# Choosing a density for a two-band model

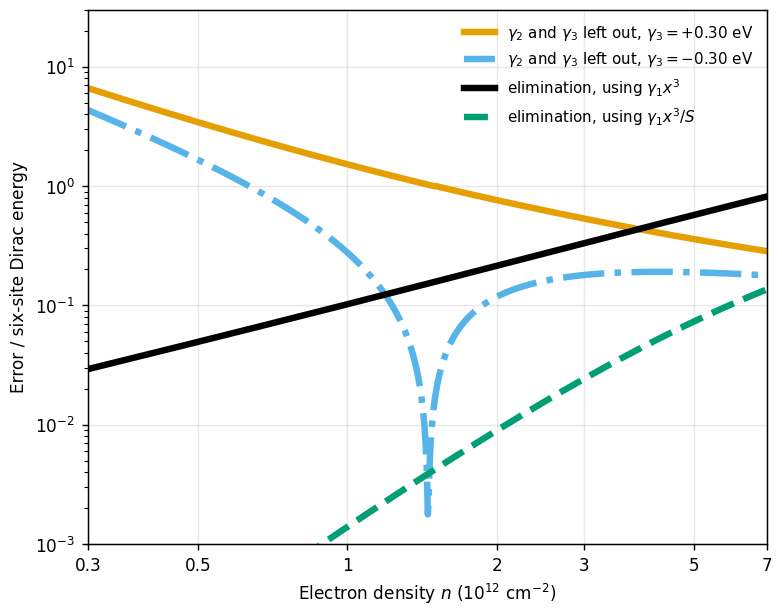

Suppose you want a gated ABC trilayer graphene sample in which a one-line formula gives $\Delta$, half the separation of the two low-energy bands at the Fermi wavevector $k_F=\sqrt{\pi n}$, with each source of error below 10%. Which density $n$ should the gates supply?

Eliminating the four sites bound in vertical pairs by $\gamma_1$ gives $\Delta=\gamma_1x^3$, where $x=\hbar vk_F/\gamma_1$ and $v$ is the single-layer velocity. Dividing by $S=1+x^2+x^4$ accounts for the part of the wavefunction on the eliminated sites. The black and teal curves test these two formulas against the six-site Dirac model with only in-plane hopping $\gamma_0$ and $\gamma_1$. The orange and light blue curves show what that model itself misses by omitting $\gamma_2$ and $\gamma_3$, taking the worse of two opposite directions of $\mathbf k$.

## Finding the window

Follow the horizontal line at $10^{-1}$ from the left. The black curve rises through it before the light blue curve has come down to it, so no density meets the specification with $\gamma_1x^3$. Replace black by teal and a window opens, bounded on both sides by the light blue curve. The factor $S$ costs one division, and it makes the specification attainable.

The notch inside the window is a cancellation. The element coupling the two outer layers contains $\gamma_2/2$, which is independent of density, and a $\gamma_3$ term proportional to $k_F^2$, hence to $n$. For negative $\gamma_3$ they have opposite signs, and their magnitudes match at

$$n^*=\frac{|\gamma_2|\,\gamma_0\gamma_1}{4\pi(\hbar v)^2|\gamma_3|}.$$

With the illustrative values $\gamma_0=3.1$, $\gamma_1=0.38$, $\gamma_2=-0.02$, $\gamma_3=-0.30$ eV and $\hbar v=0.6604$ eV nm, this gives $1.43\times10^{12}$ cm$^{-2}$. Compare it with the position of the notch.

## Choosing the setting

If the density may drift, aim for the middle of the window rather than the bottom of the notch, which lies closer to the lower edge. A setting near $1.55\times10^{12}$ cm$^{-2}$ leaves room for a drift of about $0.3\times10^{12}$ cm$^{-2}$ either way.

This choice depends on the sign of $\gamma_3$, which is an assumption here. For positive $\gamma_3$ the two terms add, and the orange curve stays above the 10% line at every density drawn. Raising $n$ helps, but even at the right-hand edge $\gamma_2$ and $\gamma_3$ must be kept in the model.

The recipe holds for independent electrons and equal layer potentials. It fixes the band separation, not the energy of either band: the hopping $\gamma_4$, left out here, shifts both bands together.